# Principal angle and principal azimuth of an absorbing surface

## Question

A plane wave in vacuum meets the flat surface of a homogeneous, isotropic, non-magnetic absorber at the angle of incidence $\theta$, with $0<\theta<90^\circ$. The relative permittivity is $\varepsilon=\varepsilon_1+i\varepsilon_2$ with $\varepsilon_2>0$. The ratio of the reflection coefficients is

$$\rho=\frac{r_p}{r_s}=\tan\psi\,e^{i\Delta},\qquad 0<\psi<90^\circ,\quad -180^\circ<\Delta\le 180^\circ .$$

The principal angle $\bar\theta$ is the angle at which $|\Delta|=90^\circ$. The principal azimuth $\bar\psi$ is the value of $\psi$ there.

(a) Show by two independent methods that

$$|\varepsilon-\sin^2\bar\theta|=\sin^2\bar\theta\,\tan^2\bar\theta,\qquad 2\bar\psi=\arg\sqrt{\varepsilon-\sin^2\bar\theta}.$$

(b) Show that $\bar\theta$ exists, and that there is one such angle if $\varepsilon_1\ge 1$.

(c) Evaluate both angles for a model semiconductor at a wavelength of 400 nm, with an assumed permittivity of real part 16 and imaginary part 13.

(d) Recover $\varepsilon$ from $\bar\theta$ and $\bar\psi$.

(e) State what each method assumes.

## Conventions

Fields vary as $e^{-i\omega t}$, and $k_0=\omega/c_0$ is the vacuum wavenumber, with $c_0$ the speed of light. The absorber fills $z>0$, and the plane of incidence is the $xz$ plane. The abbreviations are

$$s=\sin\theta,\qquad c=\cos\theta,\qquad q=\sqrt{\varepsilon-s^2},\qquad T=\frac{s^2}{c}=\sin\theta\tan\theta .$$

The root with $\operatorname{Im}q>0$ is taken, so that the transmitted wave decays into the absorber. From $q^2=\varepsilon-s^2$ it follows that $2\operatorname{Re}q\,\operatorname{Im}q=\varepsilon_2>0$. Hence $\operatorname{Re}q>0$ as well, and $\phi=\arg q$ lies between $0$ and $90^\circ$.

The incident, reflected and transmitted wavevectors are

$$\mathbf k_i=k_0(s,0,c),\qquad \mathbf k_r=k_0(s,0,-c),\qquad \mathbf k_t=k_0(s,0,q).$$

The $s$ amplitudes are electric field components along $\hat{\mathbf y}$. The $p$ amplitudes are electric field components along

$$\mathbf e_i=(c,0,-s),\qquad \mathbf e_r=(-c,0,-s).$$

With these directions a positive $p$ amplitude gives a positive $H_y$ in both vacuum waves. The coefficient $r_p$ is therefore also the ratio of the reflected to the incident $H_y$.

## Solution to (a), first method: matching fields at the surface

**Step 1. The two coefficients.** For $p$ polarisation, let the incident $H_y$ have unit amplitude and let the transmitted one have amplitude $t_p$. Ampère's law gives $E_x=k_zH_y/(\omega\varepsilon_0\varepsilon)$ in the absorber, and the same expression with $\varepsilon=1$ in vacuum. Continuity of $H_y$ and $E_x$ at $z=0$ requires

$$1+r_p=t_p,\qquad c(1-r_p)=\frac{q}{\varepsilon}\,t_p .$$

Eliminating $t_p$ gives

$$r_p=\frac{\varepsilon c-q}{\varepsilon c+q}.$$

For $s$ polarisation, Faraday's law gives $H_x=-k_zE_y/(\omega\mu_0)$ on both sides. Continuity of $E_y$ and $H_x$ requires

$$1+r_s=t_s,\qquad c(1-r_s)=q\,t_s,$$

and so

$$r_s=\frac{c-q}{c+q}.$$

**Step 2. The ratio.** Division gives

$$\rho=\frac{(\varepsilon c-q)(c+q)}{(\varepsilon c+q)(c-q)} .$$

Two identities follow from $\varepsilon=q^2+s^2$ and $s^2+c^2=1$:

$$\varepsilon c^2-q^2=s^2(c^2-q^2),\qquad \varepsilon-1=q^2-c^2 .$$

The numerator becomes

$$\varepsilon c^2-q^2+cq(\varepsilon-1)=(c^2-q^2)(s^2-cq).$$

The denominator becomes

$$\varepsilon c^2-q^2-cq(\varepsilon-1)=(c^2-q^2)(s^2+cq).$$

The common factor equals $1-\varepsilon$, which is not zero because $\varepsilon_2>0$. It cancels, and division of both remaining factors by $c$ leaves

$$\rho=\frac{T-q}{T+q}.$$

**Step 3. The phase condition.** Multiplying numerator and denominator by the conjugate of $T+q$ separates the real and imaginary parts:

$$\rho=\frac{T^2-|q|^2-2iT\operatorname{Im}q}{|T+q|^2}.$$

The imaginary part is negative at every angle considered. The phase is therefore between $-180^\circ$ and $0$, and it equals $-90^\circ$ if and only if the real part vanishes. This requires $|q|=T$. Squaring gives

$$|\varepsilon-\sin^2\bar\theta|=\sin^2\bar\theta\tan^2\bar\theta .$$

**Step 4. The azimuth.** At this angle $q=Te^{i\phi}$, and $T$ cancels from the ratio:

$$\rho=\frac{1-e^{i\phi}}{1+e^{i\phi}}=-i\tan\frac{\phi}{2}.$$

Since $0<\phi/2<45^\circ$, the tangent is positive. Comparison with $\rho=\tan\bar\psi\,e^{-i\pi/2}$ gives $\tan\bar\psi=\tan(\phi/2)$, and therefore $2\bar\psi=\phi=\arg q$. This completes the first proof.

## Solution to (a), second method: radiation from the polarised solid

This method uses neither the reflection coefficients above nor the continuity conditions at the surface. The absorber is replaced by its polarisation, which radiates in vacuum. The total field is the incident field plus this radiation.

**Step 1. The source equation.** Let the polarisation be

$$\mathbf P(x,z)=\mathbf P_0\,e^{ik_0(sx+qz)}\quad(z>0),\qquad \mathbf P=0\quad(z<0).$$

In this method $q$ is at first an unknown number with $\operatorname{Im}q>0$. Maxwell's equations with $\mathbf P$ as the source give

$$(\nabla^2+k_0^2)\mathbf E=-\frac{1}{\varepsilon_0}\left[k_0^2\mathbf P+\nabla(\nabla\cdot\mathbf P)\right].$$

For the common factor $e^{ik_0sx}$, the outgoing solution of $g''+k_0^2c^2g=-\delta(z)$ is

$$g(z)=\frac{i}{2k_0c}\,e^{ik_0c|z|}.$$

The radiated field is consequently

$$\mathbf E_{\rm rad}=\frac{1}{\varepsilon_0}\left[k_0^2+\nabla\nabla\cdot\right]\mathbf P_0\,e^{ik_0sx}A(z),\qquad A(z)=\int_0^\infty g(z-z')\,e^{ik_0qz'}dz'.$$

**Step 2. The integral.** The condition $\operatorname{Im}q>0$ makes the integral converge. For $z<0$ it is

$$A(z)=-\frac{e^{-ik_0cz}}{2k_0^2c(q+c)} .$$

For $z>0$ the range is split at $z'=z$. The sum of the two parts is

$$A(z)=\frac{e^{ik_0qz}}{k_0^2(q^2-c^2)}-\frac{e^{ik_0cz}}{2k_0^2c(q-c)} .$$

Inside the solid the radiation thus has two terms. One travels with the polarisation, and the other travels as the incident wave would in vacuum.

**Step 3. Self-consistency.** The field in the absorber must satisfy $\mathbf P=\varepsilon_0(\varepsilon-1)\mathbf E$, so it contains the factor $e^{ik_0qz}$ alone. In the interior, $\nabla\cdot(\varepsilon_0\mathbf E+\mathbf P)=0$ with $\varepsilon\ne0$ gives $\mathbf k_t\cdot\mathbf P_0=0$. The first term of $A$ then produces the field

$$\frac{\mathbf P_0}{\varepsilon_0(q^2-c^2)}e^{ik_0(sx+qz)} .$$

This equals $\mathbf P/[\varepsilon_0(\varepsilon-1)]$ if $q^2-c^2=\varepsilon-1$, that is, $q^2=\varepsilon-s^2$. The unknown $q$ is now identified with the root defined under the conventions.

The second term must cancel the incident wave. For a plane wave with the vacuum wavenumber $k_0$, the operator $k_0^2+\nabla\nabla\cdot$ multiplies by $k_0^2$ and keeps the part of $\mathbf P_0$ perpendicular to the wavevector. Cancellation in the interior, and the field radiated into $z<0$, therefore give

$$\mathbf E_i=\frac{\mathbf P_{0,\perp i}}{2\varepsilon_0c(q-c)},\qquad
\mathbf E_r=-\frac{\mathbf P_{0,\perp r}}{2\varepsilon_0c(q+c)} .$$

The subscripts $\perp i$ and $\perp r$ denote the parts perpendicular to $\mathbf k_i$ and $\mathbf k_r$.

**Step 4. The ratio as two projections.** For $s$ polarisation $\mathbf P_0$ is along $\hat{\mathbf y}$, which is perpendicular to both wavevectors. Hence

$$r_s=-\frac{q-c}{q+c}.$$

For $p$ polarisation the same prefactor is multiplied by the ratio of two projections:

$$r_p=-\frac{q-c}{q+c}\;\frac{\mathbf e_r\cdot\mathbf P_0}{\mathbf e_i\cdot\mathbf P_0}.$$

The prefactor cancels in $\rho$. The condition $\mathbf k_t\cdot\mathbf P_0=0$ fixes the direction of the $p$ polarisation as $\mathbf P_0\propto(q,0,-s)$. With $a=s^2+cq$ and $b=s^2-cq$,

$$\rho=\frac{\mathbf e_r\cdot\mathbf P_0}{\mathbf e_i\cdot\mathbf P_0}=\frac{b}{a}.$$

**Step 5. A rectangle in the complex plane.** Regard $a$ and $b$ as two sides of a parallelogram in the complex plane. Its diagonals are

$$a+b=2s^2,\qquad a-b=2cq .$$

The phase of $b/a$ is $90^\circ$ in magnitude if and only if the sides are perpendicular. The identity

$$|a+b|^2-|a-b|^2=4\operatorname{Re}(ab^*)$$

shows that this happens if and only if the diagonals have equal length. Thus $s^2=c|q|$, or $|q|=\sin\bar\theta\tan\bar\theta$. The square of this equation is the stated condition for the principal angle.

For perpendicular sides, write $b=i\sigma a\tan\bar\psi$ with $\sigma=\pm1$. The ratio of the diagonals is then

$$\frac{cq}{s^2}=\frac{a-b}{a+b}=\frac{1-i\sigma\tan\bar\psi}{1+i\sigma\tan\bar\psi}=e^{-2i\sigma\bar\psi}.$$

The left side has a positive imaginary part, and $0<2\bar\psi<180^\circ$. Hence $\sigma=-1$ and $\arg q=2\bar\psi$. The principal azimuth is half the angle between the diagonals, which completes the second proof.

## Solution to (b): existence and uniqueness

Put $u=\sin^2\theta$ and define

$$F(u)=|\varepsilon-u|(1-u)-u^2 .$$

The principal-angle condition is $F(u)=0$ with $0<u<1$. The function is continuous, $F(0)=|\varepsilon|>0$ and $F(1)=-1$. A root therefore exists.

If $\varepsilon_1\ge1$, the distance $|\varepsilon-u|$ decreases or stays stationary as $u$ rises from 0 to 1. The factor $1-u$ decreases and $u^2$ increases. Thus $F$ decreases strictly and has one root. Below $\bar\theta$, $F>0$ means $|q|>T$, so $\operatorname{Re}\rho<0$ and $-180^\circ<\Delta<-90^\circ$. Above $\bar\theta$ the inequalities reverse, and $-90^\circ<\Delta<0$.

The root can also be found from a cubic. Squaring $|\varepsilon-u|(1-u)=u^2$ adds no root in $0<u<1$, because both sides are positive there. The fourth powers cancel and leave

$$2(1+\varepsilon_1)u^3-(|\varepsilon|^2+4\varepsilon_1+1)u^2+2(|\varepsilon|^2+\varepsilon_1)u-|\varepsilon|^2=0 .$$

For $\varepsilon_1\ge1$ and $\varepsilon_2\to0$, the original condition becomes $(\varepsilon_1-u)(1-u)=u^2$. Its root is $u=\varepsilon_1/(1+\varepsilon_1)$, which gives $\tan^2\bar\theta=\varepsilon_1$. The principal angle then tends to the Brewster angle, and $\bar\psi$ tends to zero.

## Solution to (c): numerical values

A wavelength of 400 nm corresponds to a photon energy of 3.10 eV. The compiled fundamental gap of InP at 300 K is 1.35 eV (Wing 2021). The photon energy exceeds this gap, so energy conservation permits excitation across it. This is the reason for giving the model semiconductor a positive $\varepsilon_2$. Its permittivity is the assumed one in the question, and the angles below belong to the model.

The root of $F$ is $\sin^2\bar\theta=$ 0.95421. Hence

- principal angle: $\bar\theta=$ 77.64 degrees;
- common value of $|\varepsilon-\sin^2\bar\theta|$ and $\sin^2\bar\theta\tan^2\bar\theta$: 19.88;
- argument of $q$: 20.41 degrees;
- principal azimuth: $\bar\psi=$ 10.21 degrees.

Evaluation of $\rho=(T-q)/(T+q)$ at the principal angle and 3 degrees to either side gives

| $\theta$ (degrees) | $\psi$ (degrees) | $\Delta$ (degrees) |
|---:|---:|---:|
| 74.64 | 12.17 | -124.75 |
| 77.64 | 10.21 | -90.00 |
| 80.64 | 13.07 | -49.37 |

The phase passes through $-90^\circ$ at the middle angle, with the order of signs derived in (b).

The angle of incidence $\theta$ is varied in the plot of $\psi$ and $\Delta$, with the permittivity held at a real part of 16 and an imaginary part of 13. The phase $\Delta$ rises through -90 degrees at the principal angle, where the two marked lines cross, and $\psi$ has its minimum close to that angle.

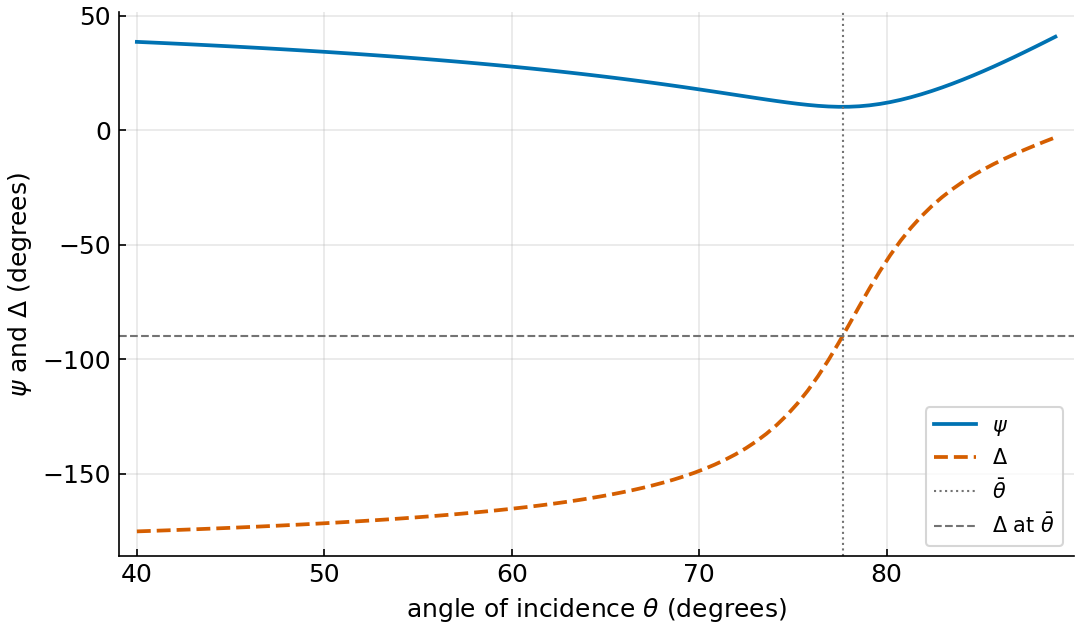

The azimuth has a direct meaning for incident light that is linearly polarised with equal, in-phase $s$ and $p$ amplitudes. At $\bar\theta$ the reflected components differ in phase by $90^\circ$. The reflected ellipse therefore has its axes along $\hat{\mathbf y}$ and $\mathbf e_r$, and the ratio of the $p$ axis to the $s$ axis is $\tan\bar\psi$. If the phase difference is removed without changing either amplitude, the light becomes linearly polarised at the angle $\bar\psi$ from the $s$ direction.

## Solution to (d): permittivity from the two angles

The two parts of the result give the modulus and argument of one complex number:

$$q=\sin\bar\theta\tan\bar\theta\,e^{2i\bar\psi}.$$

Squaring and adding $\sin^2\bar\theta$ gives

$$\varepsilon=\sin^2\bar\theta\left[1+\tan^2\bar\theta\,e^{4i\bar\psi}\right].$$

The real and imaginary parts are

$$\varepsilon_1=\sin^2\bar\theta\left[1+\tan^2\bar\theta\cos4\bar\psi\right],\qquad
\varepsilon_2=\sin^2\bar\theta\tan^2\bar\theta\sin4\bar\psi .$$

Insertion of the unrounded angles from (c) returns a real part of 16.00 and an imaginary part of 13.00, as required.

If $\varepsilon_1\ge1$, then $\varepsilon_1-\sin^2\bar\theta>0$. The argument $4\bar\psi$ of $\varepsilon-\sin^2\bar\theta$ is then below $90^\circ$, and so $\bar\psi<\pi/8$.

## Solution to (e): what each method assumes

**Both methods** assume a monochromatic plane wave, a vacuum ambient and a flat surface without a film. The absorber is a half-space with a linear, local, isotropic and homogeneous response, no magnetic response and $\varepsilon_2>0$. The condition $\varepsilon_1\ge1$ enters the proof of uniqueness, not the two formulas at a principal angle.

**The first method** assumes that the tangential electric and magnetic fields are continuous. This excludes a surface current sheet. It also takes the transmitted wavevector from the wave equation in the absorber, with the root that decays inwards.

**The second method** assumes that the bulk polarisation extends unchanged to $z=0$ and that no additional surface polarisation radiates. It uses outgoing vacuum waves and superposition. Continuity at the surface is not imposed, and the relation $q^2=\varepsilon-s^2$ follows from self-consistency.

**The sign of the phase** depends on convention. With $e^{+i\omega t}$ all complex amplitudes are conjugated, and $\Delta=-90^\circ$ becomes $+90^\circ$. Reversing $\mathbf e_r$ changes $\rho$ to $-\rho$, which also turns $-90^\circ$ into $+90^\circ$. Neither change alters $|\rho|$ or the condition $\operatorname{Re}\rho=0$. The principal angle and azimuth are therefore the same in these conventions, provided that $\arg q$ is replaced by its magnitude when $q$ is conjugated.